# Mixed potential and etch current of a metal-catalyst local cell

A metal of exposed area $A_c$ touches a semiconductor of exposed area $A_a$ under one electrolyte. An oxidant is reduced on the metal, and the semiconductor dissolves where it is bare. The argument takes five lines:

$$I_c=A_c i_{0c}\,e^{(E_c-E)/b_c}\tag{1}$$

$$I_a=A_a i_{0a}\,e^{(E-E_a)/b_a}\tag{2}$$

$$I_c=I_a=I\quad\text{at}\quad E=E_m\tag{3}$$

$$I=(A_c i_{0c})^{\frac{b_c}{b_a+b_c}}(A_a i_{0a})^{\frac{b_a}{b_a+b_c}}\exp\frac{E_c-E_a}{b_a+b_c}\tag{4}$$

$$E_m=\frac{b_aE_c+b_cE_a}{b_a+b_c}+\frac{b_ab_c}{b_a+b_c}\ln\frac{A_ci_{0c}}{A_ai_{0a}}\tag{5}$$

**Conventions.** $E$ is the potential of the solid against the adjacent solution, on one reference scale. $E_c$ and $E_a$ are the equilibrium potentials of the two reactions, and $i_{0c}$ and $i_{0a}$ their exchange current densities. Both currents are counted as positive magnitudes. The slopes $b$ are positive voltages per factor $e$ of current. Abbreviations are

$$X_c=A_ci_{0c},\quad X_a=A_ai_{0a},\quad s=b_a+b_c,\quad w_c=b_c/s,\quad w_a=b_a/s,\quad \Delta E=E_c-E_a .$$

The comments below take up these lines one at a time, each as a problem with its solution.

## Comment on (3): why the currents balance, and why at one potential

**Problem 1.** The solid is connected to no outer circuit. Show that (1) and (2) cross exactly once, and that a disturbed potential returns to the crossing. Find the time constant for a small disturbance.

**Solution.** The difference $I_a-I_c$ is a continuous function of $E$. Its first term rises with $E$, and its second term, $-I_c$, rises too. The difference runs from $-\infty$ to $+\infty$, so it has one zero, $E_m$.

For the return, let the interfaces have a constant total capacitance $C$. Reduction takes electrons out of the solid and makes it more positive; dissolution leaves electrons behind and makes it more negative. Hence

$$C\,\frac{dE}{dt}=I_c-I_a .$$

Below $E_m$ the right side is positive, above it negative, so $E$ moves towards $E_m$ from either side. With $E=E_m+\varepsilon$ the two laws become $I_c=Ie^{-\varepsilon/b_c}$ and $I_a=Ie^{\varepsilon/b_a}$. To first order in $\varepsilon$,

$$C\,\frac{d\varepsilon}{dt}=-I\left(\frac1{b_c}+\frac1{b_a}\right)\varepsilon,\qquad \tau=\frac{C\,b_ab_c}{I\,(b_a+b_c)} .$$

Line (3) is therefore the steady state of a charge balance. Charge is carried by currents, not by current densities: the densities on the two surfaces stand in the ratio $i_c/i_a=A_a/A_c$, and they agree when the areas do.

## Comment on (4): how the potential drops out

**Problem 2.** Derive (4) without taking the logarithm of a quantity that has a unit. Then find (5), and rewrite (4) for slopes quoted per decade.

**Solution.** Since $w_c+w_a=1$, the common current can be written as $I=I^{w_c}I^{w_a}$. Put (1) into the first factor and (2) into the second:

$$I=X_c^{w_c}X_a^{w_a}\exp\left[\frac{w_c(E_c-E_m)}{b_c}+\frac{w_a(E_m-E_a)}{b_a}\right].$$

Both $w_c/b_c$ and $w_a/b_a$ equal $1/s$. The terms in $E_m$ cancel, and (4) remains. The weights were chosen for this cancellation, which is why each exchange current carries the slope of its own reaction in its exponent.

Equating (1) and (2) and dividing by $X_a$ gives a ratio without units, whose logarithm is

$$\ln\frac{X_c}{X_a}+\frac{E_c}{b_c}+\frac{E_a}{b_a}=E_m\left(\frac1{b_c}+\frac1{b_a}\right).$$

Multiplication by $b_ab_c/s$ yields (5).

A form of (4) free of fractional powers of units follows from $X_c^{w_c}=X_c\,X_c^{-w_a}$:

$$I=X_c\left(\frac{X_a}{X_c}\right)^{w_a}e^{\Delta E/s}.\tag{6}$$

A slope per decade is $B=b\ln 10$. The weights are ratios of slopes and keep their values, while the exponential turns into $10^{\Delta E/(B_a+B_c)}$. Putting decade slopes into $e^{\Delta E/s}$ would divide the exponent by $\ln10$.

## Comment on (1) and (2): what "Tafel" has left out

**Problem 3.** Each reaction also runs backwards. Find when (5) places $E_m$ between $E_a$ and $E_c$. Then correct (4) for the backward currents.

**Solution.** Define the overpotentials $\eta_c=E_c-E_m$ and $\eta_a=E_m-E_a$, whose sum is $\Delta E$. Line (5) gives

$$\eta_c=w_c\left(\Delta E-b_a\ln\frac{X_c}{X_a}\right),\qquad \eta_a=w_a\left(\Delta E-b_c\ln\frac{X_a}{X_c}\right).$$

Both are positive if

$$\Delta E>b_a\ln\frac{X_c}{X_a}\quad\text{and}\quad \Delta E>b_c\ln\frac{X_a}{X_c}.\tag{7}$$

Thus $\Delta E>0$ does not suffice when the exchange currents differ. By (1) and (2) condition (7) also says that $I$ exceeds both $X_c$ and $X_a$.

For the backward currents take the premise that the backward-to-forward ratio of either reaction is $\beta=e^{-\eta/V_T}$, with $V_T=RT/F$. This is detailed balance for a rate-determining step that occurs once per transferred electron, with product concentrations held at their equilibrium reference values. The net currents are

$$I_c=X_ce^{\eta_c/b_c}(1-\beta_c),\qquad I_a=X_ae^{\eta_a/b_a}(1-\beta_a).$$

Let $b_a$ and $b_c$ exceed $V_T$, so that each backward current falls as its overpotential grows. Then $I_a-I_c$ still rises with $E$. For $\Delta E>0$ it is negative at $E_a$ and positive at $E_c$, so the true mixed potential lies between them, whether or not (7) holds.

The step of Problem 2 can be repeated with the new factors. Write $I_T$ for the right side of (4). Then

$$I=I_T\,(1-\beta_c)^{w_c}(1-\beta_a)^{w_a},\tag{8}$$

where the $\beta$ are taken at the true mixed potential. Both factors are below 1, so (4) overestimates the current.

A case with a closed answer checks (8). Let $X_c=X_a=X$ and $b_c=b_a=b=2V_T$. By symmetry both overpotentials are $\Delta E/2$, and the net current is $X(e^{\Delta E/2b}-e^{-\Delta E/2b})=2X\sinh(\Delta E/2b)$. Equation (8) gives $Xe^{\Delta E/2b}(1-e^{-\Delta E/b})$, the same function.

## Comment on the exponents: more metal, but not proportionally more etching

**Problem 4.** Multiply the metal area by $f$ and explain why $I$ grows by $f^{w_c}$ instead of $f$. Then let identical particles cover the fraction $\theta$ of a surface of area $A$. Which $\theta$ gives the largest total current, and which way does the mean dissolution rate of the bare part go?

**Solution.** By (5) the larger metal area raises $E_m$ by $(b_ab_c/s)\ln f=w_ab_c\ln f$. This lowers the current density on the metal by the factor $e^{-w_a\ln f}=f^{-w_a}$. The total current on the metal changes by $f\cdot f^{-w_a}=f^{w_c}$. The semiconductor sees the same shift as a stronger anodic drive and gains $e^{w_ab_c\ln f/b_a}=f^{w_c}$. The two agree, as (3) demands.

For the covered surface let each particle expose $\gamma$ times its footprint; a hemisphere has $\gamma=2$. Then $A_c=\gamma\theta A$ and $A_a=(1-\theta)A$, so at fixed $\gamma$

$$I\propto\theta^{w_c}(1-\theta)^{w_a},\qquad \frac{d\ln I}{d\theta}=\frac{w_c}{\theta}-\frac{w_a}{1-\theta}=\frac{w_c-\theta}{\theta(1-\theta)} .$$

The derivative is positive below $\theta=w_c$ and negative above it. The total current is largest at

$$\theta=w_c=\frac{b_c}{b_a+b_c},$$

whatever the exchange currents and the shape factor.

The mean current density on the bare part is

$$\frac{I}{A_a}=i_{0a}\left(\frac{A_ci_{0c}}{A_ai_{0a}}\right)^{w_c}e^{\Delta E/s}.$$

It grows with $A_c/A_a=\gamma\theta/(1-\theta)$ and has no maximum at $w_c$. Material removed per time and depth removed per time are thus different targets.

## Comment on $i_{0c}$: the oxidant has to arrive

**Problem 5.** Reduction of $\mathrm{O_2}$ takes four electrons and is of first order in the concentration $c_s$ at the metal. The bulk concentration is $c$, and $i_{0c}$ and $E_c$ refer to it. Each metal particle is a hemisphere of radius $r$ and owns a surface cell of area $S$. Oxygen with diffusivity $D$ crosses a stagnant layer of thickness $\ell$ and then converges on the particle. Correct (4).

**Solution.** Take as a lumped premise that the planar and the convergent concentration drops add. The planar part contributes the diffusion resistance $\ell/(SD)$. The convergent part passes through hemispherical shells of area $2\pi\rho^2$ and contributes

$$\int_r^\infty\frac{d\rho}{2\pi\rho^2D}=\frac1{2\pi rD}.$$

The molar flow is $I/4F$, so

$$c-c_s=\frac{I}{4FD}\left(\frac{\ell}{S}+\frac1{2\pi r}\right),\qquad \frac{c_s}{c}=1-\frac{I}{I_L},\qquad I_L=\frac{4FDc}{\ell/S+1/(2\pi r)} .$$

In (1) the prefactor $X_c$ becomes $X_c(1-I/I_L)$. The elimination of Problem 2 raises this factor to the power $w_c$:

$$I=I_T\left(1-\frac{I}{I_L}\right)^{w_c}.\tag{9}$$

The left side rises with $I$ and the right side falls to zero at $I_L$, so there is one solution. For equal slopes $w_c=1/2$, and (9) is a quadratic equation. With $y=I/I_T$ and $g=I_T/I_L$ its positive root is

$$y=\sqrt{1+g^2/4}-g/2 .$$

Capping (4) at $I_L$ would put a corner where (9) has a smooth bend.

## Comment on "one potential": water resists

**Problem 6.** The solid is an equipotential, but the solution is a poor conductor. Let the ionic current of one particle meet a lumped resistance $R$ between bare semiconductor and metal. Correct (4), first for the resistance alone and then together with (9).

**Solution.** In the solution, positive current flows from the dissolving surface to the metal. The solution beside the semiconductor is therefore higher in potential by $IR$. Measured against its own adjacent solution, the metal stands at $E_{\text{met}}=E_{\text{sem}}+IR$. The overpotentials $\eta_c=E_c-E_{\text{met}}$ and $\eta_a=E_{\text{sem}}-E_a$ now add up to

$$\eta_c+\eta_a=\Delta E-IR .$$

The exponent in (4) is this sum divided by $s$, so $I=I_Te^{-IR/s}$. With $y=I/I_T$ and $k=I_TR/s$ this reads $ky\,e^{ky}=k$. Its solution uses the Lambert function $W$, defined by $W(k)e^{W(k)}=k$:

$$I=\frac sR\,W\!\left(\frac{I_TR}{s}\right).\tag{10}$$

With limited oxygen as well, the two factors multiply:

$$y=(1-gy)^{w_c}\,e^{-ky}.\tag{11}$$

The right side starts at 1 for $y=0$ and falls, so (11) has one root between 0 and the smaller of 1 and $1/g$.

For the hemisphere take $R$ as the resistance from its surface to a distant one, in a solution of uniform conductivity $\kappa$. The shell integral of Problem 5, with $\kappa$ in place of $D$, gives $R=1/(2\pi\kappa r)$.

## Comment on the use of (4): Ag particles on Ge in oxygenated water

**Problem 7.** Apply the chain to a model of hemispherical Ag particles on Ge. Oxygen is reduced on the Ag surface, and Ge dissolves on the bare area of each cell:

$$\mathrm{O_2+2H_2O+4e^-\to4OH^-},\qquad \mathrm{Ge+3H_2O\to H_2GeO_3+4H^++4e^-}.$$

Find the etch current per particle, the potentials and the mean etch rate. The temperature is 300 K, the particle radius 50 nm and the cell area 10⁵ nm². All entries of the following table are assumed model parameters.

| Assumed parameter | Value |
|---|---|
| $i_{0c}$, oxygen on the metal | 10⁻⁸ A/cm² |
| $i_{0a}$, dissolution | 10⁻⁶ A/cm² |
| $b_c$ | 0.05 V |
| $b_a$ | 0.03 V |
| $E_c$ | 0.8 V |
| $E_a$ | 0.1 V |
| $D$ of oxygen | 2 × 10⁻⁹ m²/s |
| $c$ of oxygen | 1 mol/m³ |
| stagnant layer $\ell$ | 0.1 mm |
| conductivity $\kappa$ | 10⁻⁵ S/m |
| atomic density $n$ of the semiconductor | 4.4 × 10²² cm⁻³ |

**Solution.** *Areas and weights.* A hemisphere exposes $A_c=2\pi r^2$ and covers $\pi r^2$, so $A_a=S-\pi r^2$. The exchange currents per cell are $X_c=$ 1.57 × 10⁻¹⁸ A and $X_a=$ 9.21 × 10⁻¹⁶ A. The weights are $w_c=$ 0.625 and $w_a=$ 0.375.

*Condition (7).* Here $X_a>X_c$, so the second inequality decides. It requires $\Delta E$ above 0.319 V, and the model has 0.700 V.

*Line (4).* In the form (6) it gives

$I_T=$ 1.08 × 10⁻¹³ A per particle, at $E_m=$ 0.243 V from (5).

*Supply and resistance.* The limiting current is $I_L=$ 7.69 × 10⁻¹³ A and the resistance is $R=$ 3.18 × 10¹¹ Ω. Hence $g=$ 0.141 and $k=$ 0.431. Oxygen supply alone, by (9), would reduce the current to 0.917 of $I_T$. Resistance alone, by (10), would reduce it to 0.730 of $I_T$ and is the stronger of the two limits in this model. Together, the root of (11) is $y=$ 0.695, and

$I=yI_T=$ 7.52 × 10⁻¹⁴ A per particle.

The step from (4) to (11) is plotted as the current per particle against $i_{0c}$, with the particle radius held at 50 nm, the cell area at 10⁵ nm² and the other parameters at their values in the table. At small $i_{0c}$ the four curves draw together. Towards large $i_{0c}$ line (4) runs straight on past $I_L$, while (11) bends away below it, and resistance alone lowers the current more than oxygen supply alone over the whole range shown.

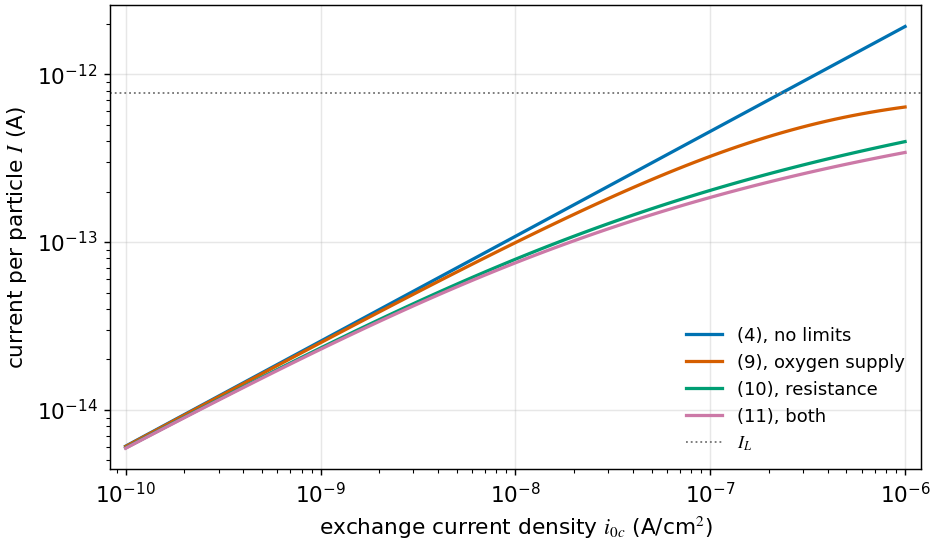

*Potentials.* The dissolving surface stands at $E_{\text{sem}}=E_a+b_a\ln(I/X_a)=$ 0.232 V. The metal stands higher by $IR=$ 0.0239 V, at 0.256 V, each against its adjacent solution.

*Backward current of the dissolution.* Under the premise of Problem 3 the backward fraction at the semiconductor, which (11) leaves out, is $\beta_a=$ 0.0060.

*Etch rate.* Each dissolved atom delivers four electrons. With the elementary charge $q$ the mean rate over the bare area is

$$v=\frac{I}{4q\,n\,A_a},$$

which is 0.0290 nm/s. Line (4) without the two corrections would give 0.0417 nm/s.

*What a change would do.* Doubling $i_{0c}$ multiplies $I_T$ by $2^{w_c}=$ 1.54. The covered fraction is $\theta=\pi r^2/S=$ 0.0785, below the optimum $w_c$ of Problem 4, so within (4) more particles of the same size raise the total etch current. These figures belong to the model and its assumed parameters.